Junction depth of a boron drive-in: margin comments on an inverse problem

Beside "the data".
Two n-type silicon wafers, A and B, receive the same boron dose Q and are driven in for 7200 s each. The readings are made up for the exercise and rounded as data are:

Wafer A: 1100 °C, junction depth xA = 1740 nm, Ns/NB = 1000.
Wafer B: 1150 °C, junction depth xB = 2800 nm, Ns/NB above 100.

Ns is the surface concentration after the drive-in and NB = 10¹⁵ cm⁻³ the uniform background, taken as free of error. The independent standard errors, rounding included, are 10 nm for each depth, 5 % for Ns/NB of wafer A, 1 K for each temperature and 2 % for the dose ratio QB/QA, whose nominal value is 1.
Wanted: the diffusivity D at wafer A's temperature, the dose Q and the activation energy Ea.

Beside "Gaussian layer".
The premises are a thin initial layer at the surface of a half-space, no flux through that surface, an isothermal drive-in and a D independent of concentration. Then

N(x,t) = Q/√(πDt) · exp(−x²/(4Dt)), Ns = Q/√(πDt).

Setting N = NB at x = xj gives

xj = 2√(DtL), L = ln(Ns/NB).

Beside "differentiate".
L is not a constant here. At fixed Q and NB, Ns falls as (Dt)^(−1/2), so dL/d ln(Dt) = −1/2. At fixed Dt, dL/d ln Q = 1. Since ln xj = ln 2 + ½ ln(Dt) + ½ ln L,

∂ln xj/∂ln(Dt) = s(L) = 1/2 − 1/(4L),
∂ln xj/∂ln Q = 1/(2L).

At fixed temperature, the first coefficient is also the sensitivity to time.

Beside "find D and Q".
Wafer A alone suffices. With L = ln(Ns/NB) = 6.91,

D = xA²/(4tL) = 1.52 × 10⁻¹³ cm²/s,
Q = Ns√(πDt) = 5.87 × 10¹³ cm⁻².

Substituting D gives Q = Ns·xA·√(π/(4L)). Because NB is free of error, δL = δln Ns, and to first order

δln D = 2 δxA/xA − δL/L,
δln Q = δxA/xA + (1 − 1/(2L)) δL.

Adding the independent terms in quadrature gives relative standard errors of 1.4 % for D and 4.7 % for Q.

Beside "compare the depths".
Let r = xB/xA and u = ln(DB/DA). With equal doses and times, LB = L − u/2. Dividing the two depth equations gives

r² = e^u · (1 − u/(2L)).

The right side rises with u as long as LB > 1/2. The reading on wafer B places LB above ln 100, which exceeds 1/2, so one root qualifies: u = 1.03, with LB = 6.39.

Beside "Arrhenius".
Assume D = D₀ exp(−Ea/(kT)) with the same D₀ and Ea at both temperatures, with T in kelvin equal to the Celsius reading plus 273.15. With b = 1/TA − 1/TB,

Ea = k·u/b = 3.47 eV.

Holding L fixed would replace u by 2 ln r and return 3.20 eV. That value is too low, because u = 2 ln r − ln(1 − u/(2L)) and the last logarithm is negative.

Beside "Arrhenius", the inferred Ea is plotted against the junction depth xB, once with LB = L − u/2 and once with L held fixed. Wafer A's readings stay at xA = 1740 nm and Ns/NB = 1000, the temperatures at 1100 °C and 1150 °C, and the doses and times are equal. The curve for fixed L lies below the other throughout, and the gap widens as xB grows.

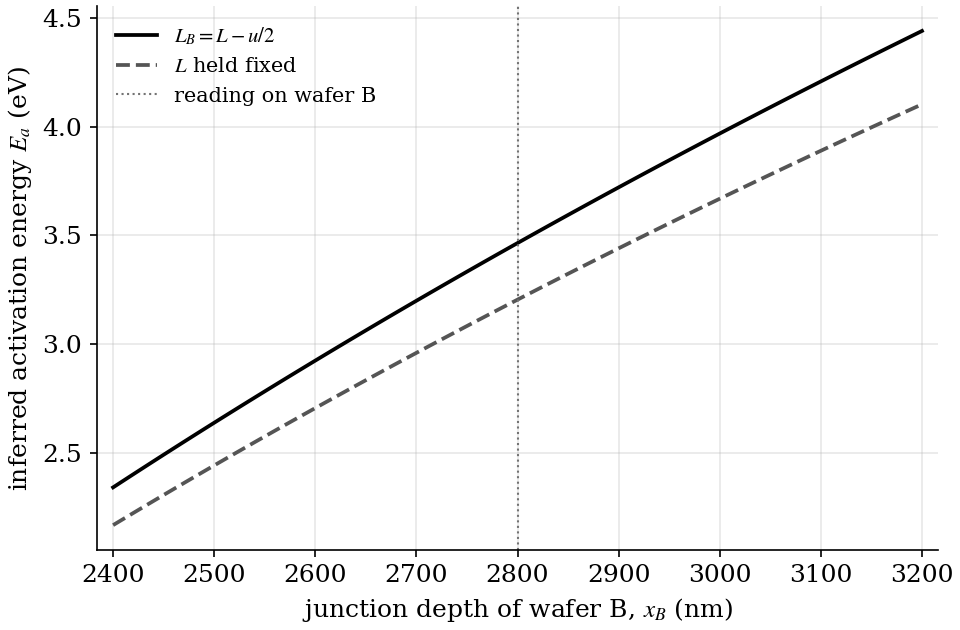

Beside "errors in Ea".
Allow a small dose mismatch q = ln(QB/QA), so that LB = L − u/2 + q. Differentiating 2 ln r = u + ln(LB/L) and then setting q = 0 in the coefficients gives

s(LB) δu = δln r − δq/(2LB) − u δL/(4L·LB),

where δln r = δxB/xB − δxA/xA. The depth errors are thus divided by s(LB) = 0.461. The temperatures enter through

δb = δTB/TB² − δTA/TA²,
δEa/Ea = δu/u − δb/b.

In quadrature, u contributes 1.5 % and b contributes 2.8 %. The temperature readings therefore contribute more than u does. The result is Ea = 3.47 ± 0.11 eV.

Beside "a small furnace error".
For the same dose and time, the Arrhenius law gives δD/D = (Ea/(kT)) δT/T. Hence

δxj/xj = (1/2 − 1/(4L)) · (Ea/(kT)) · δT/T.

For wafer A's recipe the inferred values give a depth change of 0.989 % per kelvin. To the same order, a dose error of 1 % changes the depth by 0.072 %.